Student: The Lieb-Simon theorem says that the ratio of the quantum energy to the Thomas-Fermi energy tends to 1 as Z → ∞. But the functional has no orbitals, no exchange and no correlation. Before I accept that, what is being held fixed?

Lecturer: Use Hartree atomic units and the nonrelativistic Hamiltonian of N electrons of spin ½ among finitely many clamped point nuclei:

H = Σᵢ [−½∇ᵢ² − V(rᵢ)] + λ Σ_(i<j) 1/|rᵢ − rⱼ|,  V(r) = Σₐ Zₐ/|r − Rₐ|.

Coulomb repulsion means λ = 1; we carry λ = 0 along for a model at the end. Put Zₐ = zₐZ with zₐ > 0 and Σₐ zₐ = 1, Rₐ = Z^(−1/3)Xₐ, and N = νZ with 0 < ν ≤ 1. The zₐ, the distinct points Xₐ and ν stay fixed while Z grows through values that make N an integer. E_QM is the infimum of ⟨H⟩ over normalized antisymmetric wave functions. The nuclear repulsion is left out of both energies, since it would cancel in their difference.

Student: Shrinking the molecule looks like a trick. Why that power of Z?

Lecturer: Because with that power the kinetic, attraction and repulsion terms of the Thomas-Fermi energy of νZ electrons all scale alike, as we shall see. Set ε = Z^(−1/3) and r = εx. In H, the kinetic energy acquires a factor Z^(2/3), the attraction Z^(4/3) and the repulsion Z^(1/3). Therefore H = Z^(4/3)h, with

h = Σᵢ [−(ε²/2)∇ᵢ² − v(xᵢ)] + (λ/Z) Σ_(i<j) 1/|xᵢ − xⱼ|,  v(x) = Σₐ zₐ/|x − Xₐ|.  (1)

The number ε = Z^(−1/3) stands where ħ would stand. A phase-space cell has volume (2πε)³ = (2π)³/Z, so νZ electrons need a phase-space volume that does not depend on Z. Define e_Z = E_QM/Z^(7/3), which is the lowest energy of h divided by Z. For an electron density n define the scaled density

ρ(x) = Z^(−2) n(Z^(−1/3)x),  ∫ρ = ν.

Student: And the Thomas-Fermi energy scales in the same way?

Lecturer: Yes. Its functional is c∫n^(5/3) − ∫Vn + λD(n), where c = (3/10)(3π²)^(2/3) and D(n) = ½∬n(r)n(r′)/|r − r′| d³r d³r′. On substituting ρ, the three terms acquire the factors Z^(10/3)/Z, Z^(4/3)·Z and Z²·Z^(1/3), each equal to Z^(7/3). So E_TF = Z^(7/3)e_TF, where e_TF is the infimum of

ℰ[ρ] = c∫ρ^(5/3) − ∫vρ + λD(ρ)  (2)

over ρ ≥ 0 with ∫ρ = ν and finite norm ‖ρ‖ = (∫ρ^(5/3))^(3/5). Our task is to show that e_Z → e_TF.

Student: A ratio needs more than that. What if e_TF is zero?

Lecturer: Try a uniform ball of radius L containing all the nuclei. Its potential inside is at least ν/L, so the attraction term is at most −ν/L. Its self-repulsion is D = 3ν²/(5L), and its kinetic term is proportional to 1/L². Since ν ≤ 1, the sum is negative for large L. Hence e_TF < 0.

Student: What else do you take as given?

Lecturer: Besides standard analysis, four theorems. First, the existence theorem of Thomas-Fermi theory: for 0 < ν ≤ 1, the functional (2) has a minimizer ρ_TF.

Second, Lieb's variational principle. Let γ be a one-particle operator on spin orbitals with 0 ≤ γ ≤ 1, trace N and finite kinetic energy. If the pair interaction is nonnegative, the ground-state energy is at most the Hartree-Fock expression evaluated at γ.

Third and fourth, for every normalized antisymmetric state of finite kinetic energy, with density n, the Lieb-Thirring and Lieb-Oxford inequalities hold:

⟨−½Σᵢ∇ᵢ²⟩ ≥ K∫n^(5/3),  ⟨Σ_(i<j) 1/|rᵢ − rⱼ|⟩ ≥ D(n) − C∫n^(4/3).

The positive constants K and C depend on neither N nor the state. We shall not need their values.

Student: Then where does the particular constant c come from, if not from K?

Lecturer: From filling momentum space. Let m(p) satisfy 0 ≤ m ≤ 2, allowing for two spins, and let ∫m d³p/(2π)³ = ρ. The filled sphere m₀, equal to 2 for |p| < p_F = (3π²ρ)^(1/3) and zero outside, has this same integral. At every p we have (p² − p_F²)(m − m₀) ≥ 0, because both factors are nonpositive inside the sphere and nonnegative outside. On integration the p_F² term drops out, leaving

∫(p²/2) m d³p/(2π)³ ≥ p_F⁵/(10π²) = cρ^(5/3),  (3)

with equality for m = m₀.

Student: You want to use that at each point of space. But an electron cannot have both a position and a momentum.

Lecturer: So we use wave packets and keep track of the cost. For a width s, to be chosen later, define the coherent states

f(x) = g(x − q) exp(ip·x/ε),  g(x) = (πs²)^(−3/4) exp(−x²/(2s²)),

labeled by a center q and a momentum p. Write G = g², so that ∫G = 1. Since g is real, the kinetic energy of a packet is p²/2 + κ, where

κ = (ε²/2)∫|∇g|² = 3ε²/(4s²).

For any orbital ψ, the overlap ⟨f,ψ⟩ is the Fourier transform of g(x − q)ψ(x) at wave vector p/ε. Plancherel's theorem gives

∫|⟨f,ψ⟩|² d³p/(2πε)³ = ∫G(x − q)|ψ(x)|² d³x.  (4)

Integrating over q gives ∫|ψ|². Thus the projectors |f⟩⟨f|, integrated with the measure d³q d³p/(2πε)³, add up to the identity. Now apply Plancherel's theorem to the gradient of the same product and integrate over q. The cross term vanishes because ∫g∇g = 0, and

∬(p²/2)|⟨f,ψ⟩|² d³q d³p/(2πε)³ = (ε²/2)∫|∇ψ|² + κ∫|ψ|².  (5)

Student: Equation (4) smears the density. Near a nucleus the potential is infinite, so smearing cannot be a uniformly small change.

Lecturer: It need not be uniformly small; an integral bound suffices. Write ∗ for convolution. By Poisson's equation, the potential of the charge G is erf(|x|/s)/|x|. It falls short of 1/|x| by erfc(|x|/s)/|x|. The 5/2 power of this difference is integrable, and the substitution |x| = su gives

[∫(erfc(|x|/s)/|x|)^(5/2) d³x]^(2/5) = b s^(1/5),

b = [4π∫₀^∞ u^(−1/2) erfc(u)^(5/2) du]^(2/5) = 2.70.

Apply Hölder's inequality with exponents 5/2 and 5/3 at each nucleus, and add the results with the weights zₐ, whose sum is 1. For any ρ ≥ 0,

0 ≤ ∫vρ − ∫v(ρ∗G) = ∫(v − v∗G)ρ ≤ b s^(1/5)‖ρ‖.  (6)

For the repulsion, use the Fourier transform ρₖ of ρ:

D(ρ) = ½∫(4π/k²)|ρₖ|² d³k/(2π)³.

Convolution with G multiplies ρₖ by exp(−k²s²/4), which is at most 1. Therefore

D(ρ∗G) ≤ D(ρ).  (7)

Student: Now you need a trial state for the upper bound. The packets overlap, so you cannot just put one electron in each.

Lecturer: That is why we use Lieb's principle. Take p_F(q) = (3π²ρ_TF(q))^(1/3), and for each spin set

γ = ∬ |f⟩⟨f| d³q d³p/(2πε)³, integrated over |p| < p_F(q).

This is a part of the integral that gives the identity, so 0 ≤ γ ≤ 1, which is the Pauli condition. With both spins, the momentum integral gives Zρ_TF(q). Hence the trace is νZ = N, and the density in the variable x is Zρ_TF∗G. By the equality case of (3), the kinetic energy is Z(c∫ρ_TF^(5/3) + νκ).

The exchange term in the Hartree-Fock expression is nonpositive, so dropping it preserves an upper bound. The direct term of (1) is (λ/Z)D(Zρ_TF∗G) = λZ D(ρ_TF∗G). Divide by Z and use (6) and (7):

e_Z ≤ c∫ρ_TF^(5/3) + νκ − ∫v(ρ_TF∗G) + λD(ρ_TF∗G)
  ≤ e_TF + 3νε²/(4s²) + b s^(1/5)‖ρ_TF‖.

Student: One error wants wide packets and the other wants narrow ones.

Lecturer: Both vanish if s tends to zero more slowly than ε. Their powers balance at s = ε^(10/11), where ε²/s² and s^(1/5) both equal ε^(2/11). With that choice,

e_Z ≤ e_TF + Aε^(2/11),  A = 3ν/4 + b‖ρ_TF‖.  (8)

Student: That is one trial state. The true state could do better by correlating the electrons, or by crowding them onto the nuclei, where your error (6) might grow with Z.

Lecturer: Take crowding first. Let Ψ be any normalized antisymmetric state of finite kinetic energy, with scaled density ρ_Ψ. Call its energy and its kinetic energy, each divided by Z^(7/3), e[Ψ] and t. Because e_TF < 0, inequality (8) makes e_Z negative for large Z, so it suffices to consider states with e[Ψ] ≤ 0.

The two sides of the Lieb-Thirring inequality scale alike, giving t ≥ K‖ρ_Ψ‖^(5/3). Next use (6) for a moment with s = 1. Since erf(|x|)/|x| ≤ 2/√π, we have v∗G ≤ 2/√π, and so ∫vρ_Ψ ≤ b‖ρ_Ψ‖ + 2ν/√π. The repulsion is nonnegative, so

0 ≥ e[Ψ] ≥ K‖ρ_Ψ‖^(5/3) − b‖ρ_Ψ‖ − 2ν/√π.

The power 5/3 outgrows the linear term. Consequently ‖ρ_Ψ‖ ≤ M, with a constant M independent of Z and of Ψ.

Student: And correlation?

Lecturer: The Lieb-Oxford inequality covers exchange and correlation together. Its last term scales as ∫n^(4/3) = Z^(5/3)∫ρ_Ψ^(4/3), which is a factor ε² below Z^(7/3). By the Cauchy-Schwarz inequality,

∫ρ_Ψ^(4/3) ≤ (∫ρ_Ψ)^(1/2) (∫ρ_Ψ^(5/3))^(1/2) ≤ ν^(1/2)M^(5/6).

Return to s = ε^(10/11) and write ρ_s = ρ_Ψ∗G for the smeared density. With (7) we get

Z^(−7/3)⟨Σ_(i<j) 1/|rᵢ − rⱼ|⟩ ≥ D(ρ_s) − Cν^(1/2)M^(5/6)ε².  (9)

Student: You still have the kinetic energy with K in front. The theorem needs c.

Lecturer: Use the packets again, now to examine Ψ. Its one-particle density matrix γ_Ψ has eigenvalues between 0 and 1, by antisymmetry, and they sum to N. Define

m(q,p) = Σ_spin ⟨f, γ_Ψ f⟩,  so that 0 ≤ m ≤ 2.

Apply (4) and (5) to the spin components of each eigenfunction of γ_Ψ, sum with the eigenvalues as weights, and divide by Z. Since Zε³ = 1,

∫m d³p/(2π)³ = ρ_s(q),  ∬(p²/2) m d³q d³p/(2π)³ = t + νκ.

Now (3) applies at every q and gives

t ≥ c∫ρ_s^(5/3) − νκ.  (10)

For the attraction, (6) gives −∫vρ_Ψ ≥ −∫vρ_s − bM s^(1/5). Add this to (10) and to λ times (9). Using λ ≤ 1, and ε² ≤ ε^(2/11) for Z ≥ 1, we find

e[Ψ] ≥ ℰ[ρ_s] − Bε^(2/11),  B = 3ν/4 + bM + Cν^(1/2)M^(5/6).  (11)

The density ρ_s is nonnegative, has integral ν, and has finite norm by (10). It is therefore admissible in (2), and ℰ[ρ_s] ≥ e_TF. Take the infimum over Ψ and combine with (8):

−Bε^(2/11) ≤ e_Z − e_TF ≤ Aε^(2/11).

Finally, ε^(2/11) = Z^(−2/33), and 7/3 − 2/33 = 25/11. For large Z,

|E_QM − E_TF| ≤ max(A, B) Z^(25/11),

|E_QM/E_TF − 1| ≤ [max(A, B)/|e_TF|] Z^(−2/33) → 0.  (12)

The error is of lower order than Z^(7/3), and the ratio tends to 1.

Student: Close energies do not automatically mean close densities.

Lecturer: Convexity supplies the link. Take λ = 1 and any states Ψ with e[Ψ] ≤ e_Z + δ_Z, where δ_Z → 0. Ground states qualify with δ_Z = 0. For large Z these states have negative energy, so (8) and (11) give

0 ≤ ℰ[ρ_s] − e_TF ≤ (A + B)ε^(2/11) + δ_Z.

Consider the average of ρ_s and ρ_TF. It is admissible, so its energy is at least e_TF. In (2) the kinetic term is convex, the attraction is linear and D is quadratic. With σ = ρ_s − ρ_TF, it follows that

e_TF ≤ ℰ[(ρ_s + ρ_TF)/2] ≤ ½ℰ[ρ_s] + ½e_TF − ¼D(σ).

Thus D(σ) ≤ 2(ℰ[ρ_s] − e_TF), which tends to zero. Let φ be a smooth function of compact support. In Fourier space, multiply its transform by k, divide that of σ by k, and apply the Cauchy-Schwarz inequality:

|∫φσ|² ≤ [D(σ)/(2π)] ∫|∇φ|² → 0.

Student: That concerns the smeared density. I asked about the actual one.

Lecturer: The mean of |x| in the distribution G is 2s/√π, so

|∫φ(ρ_Ψ − ρ_s)| = |∫(φ − φ∗G)ρ_Ψ| ≤ (2νs/√π) max|∇φ|.

This vanishes with s. Together the two estimates give, for every such φ,

∫φ(x) Z^(−2) n(Z^(−1/3)x) d³x → ∫φ(x)ρ_TF(x) d³x.  (13)

That is the weak convergence of the scaled density. It holds for the nonrelativistic Hamiltonian with λ = 1, at fixed ν ≤ 1, fixed charge fractions and fixed scaled nuclear positions.

Student: The bound (12) contains constants you never evaluated. How large is the relative error along Mg, Ca, Sr and Ba?

Lecturer: We can compute both energies in a model: one nucleus at the origin, N = Z, and an assumed coupling λ = 0, so that the electrons obey the Pauli principle but do not repel. The proof of (12) covers this case. The numbers will be those of the model at these four nuclear charges, not those of the real elements.

For the Thomas-Fermi side, add (1/x₀)∫ρ to (2), with 1/x₀ as a Lagrange multiplier, and minimize at each point. The result is

ρ_TF = [2(1/|x| − 1/x₀)]^(3/2)/(3π²) for |x| < x₀,

and zero outside. Put |x| = x₀u and use ∫₀¹u^(1/2)(1 − u)^(3/2) du = π/16. The normalization becomes (√2/6)x₀^(3/2) = 1, so x₀³ = 18. With ∫₀¹u^(−1/2)(1 − u)^(3/2) du = 3π/8, the attraction integral is ∫ρ_TF/|x| = (2x₀)^(1/2) = 6/x₀. The kinetic integrand equals (3/5)(1/|x| − 1/x₀)ρ_TF, and its integral is (3/5)(6 − 1)/x₀ = 3/x₀. Hence e_TF = −3/x₀ = −(3/2)^(1/3), and

E_TF = −Z²(3Z/2)^(1/3).

For the quantum side, hydrogenic shell j holds 2j² electrons of energy −Z²/(2j²), so each full shell contributes −Z². The first J shells hold N_J = J(J + 1)(2J + 1)/3 electrons. If J shells are full and the remaining electrons enter the next one,

E_QM = −Z²[J + (Z − N_J)/(2(J + 1)²)].

Define the relative error as Δ = 1 − E_QM/E_TF.

Student: Can we see Δ tend to zero from these formulas, without your inequalities?

Lecturer: Take closed shells, Z = N_J. Then 3Z/2 = (J + ½)³ − (J + ½)/4, so (3Z/2)^(1/3) − J tends to ½. Dividing by (3Z/2)^(1/3) shows that along closed shells Δ/ε tends to 12^(−1/3) = 0.437. The error there falls in proportion to ε, which satisfies the bound (12).

Your four charges have partly filled shells, so we use the full formula. Energies are in hartree.

Mg: Z = 12, J = 2, ε = 0.437, E_QM = -304.0, E_TF = -377.4, Δ = 19.4 %

Ca: Z = 20, J = 2, ε = 0.368, E_QM = -1022.2, E_TF = -1242.9, Δ = 17.8 %

Sr: Z = 38, J = 3, ε = 0.297, E_QM = -4783.2, E_TF = -5557.2, Δ = 13.9 %

Ba: Z = 56, J = 3, ε = 0.261, E_QM = -12152.0, E_TF = -13734.2, Δ = 11.5 %

In all four model atoms the Thomas-Fermi energy lies below the quantum energy. The absolute difference grows from 73 to 1582 hartree, while the relative error falls at each step. Divided by the effective Planck constant ε, the relative errors are 0.445, 0.482, 0.468 and 0.441, against the closed-shell limit of 0.437.

The nuclear charge Z runs over a wider range in the plot, which shows Δ for the same model, with N = Z and λ = 0, and marks your four atoms. The error does not fall monotonically: it has a cusp at each closed shell, where it dips below the asymptote 12^(−1/3)ε, and it lies above that curve in the middle of a shell. These oscillations shrink as Z grows, and Δ follows the slow Z^(−1/3) decline of the asymptote.

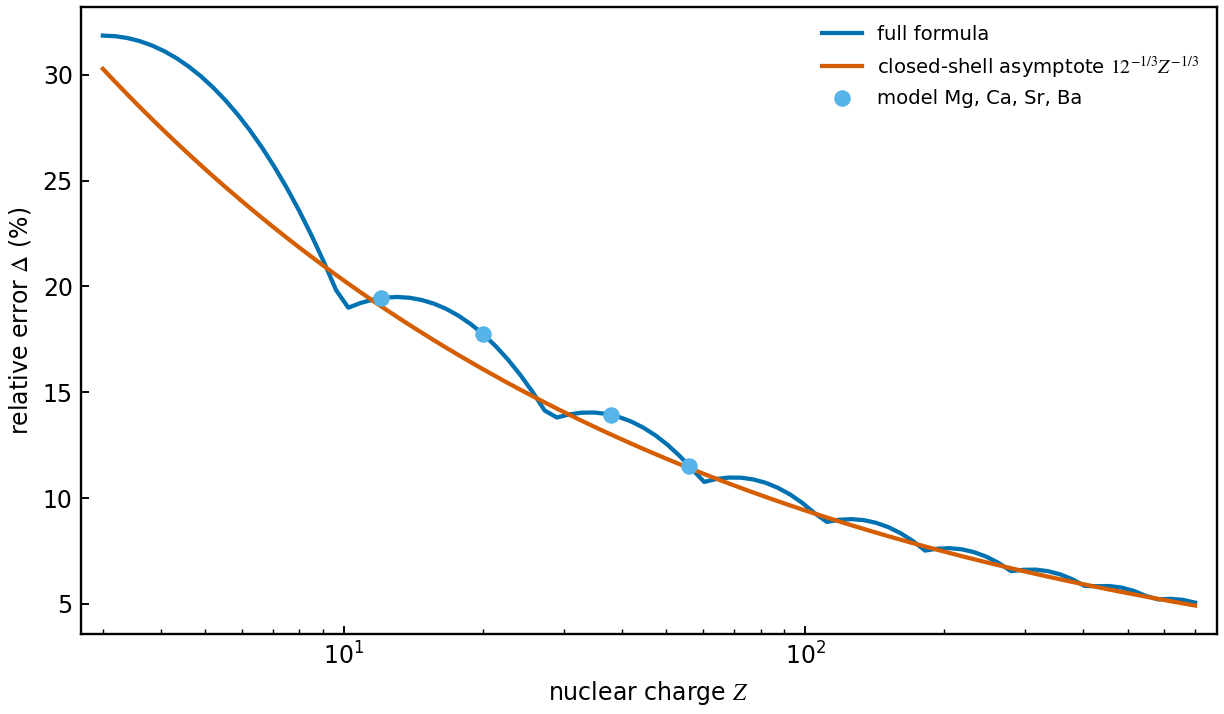

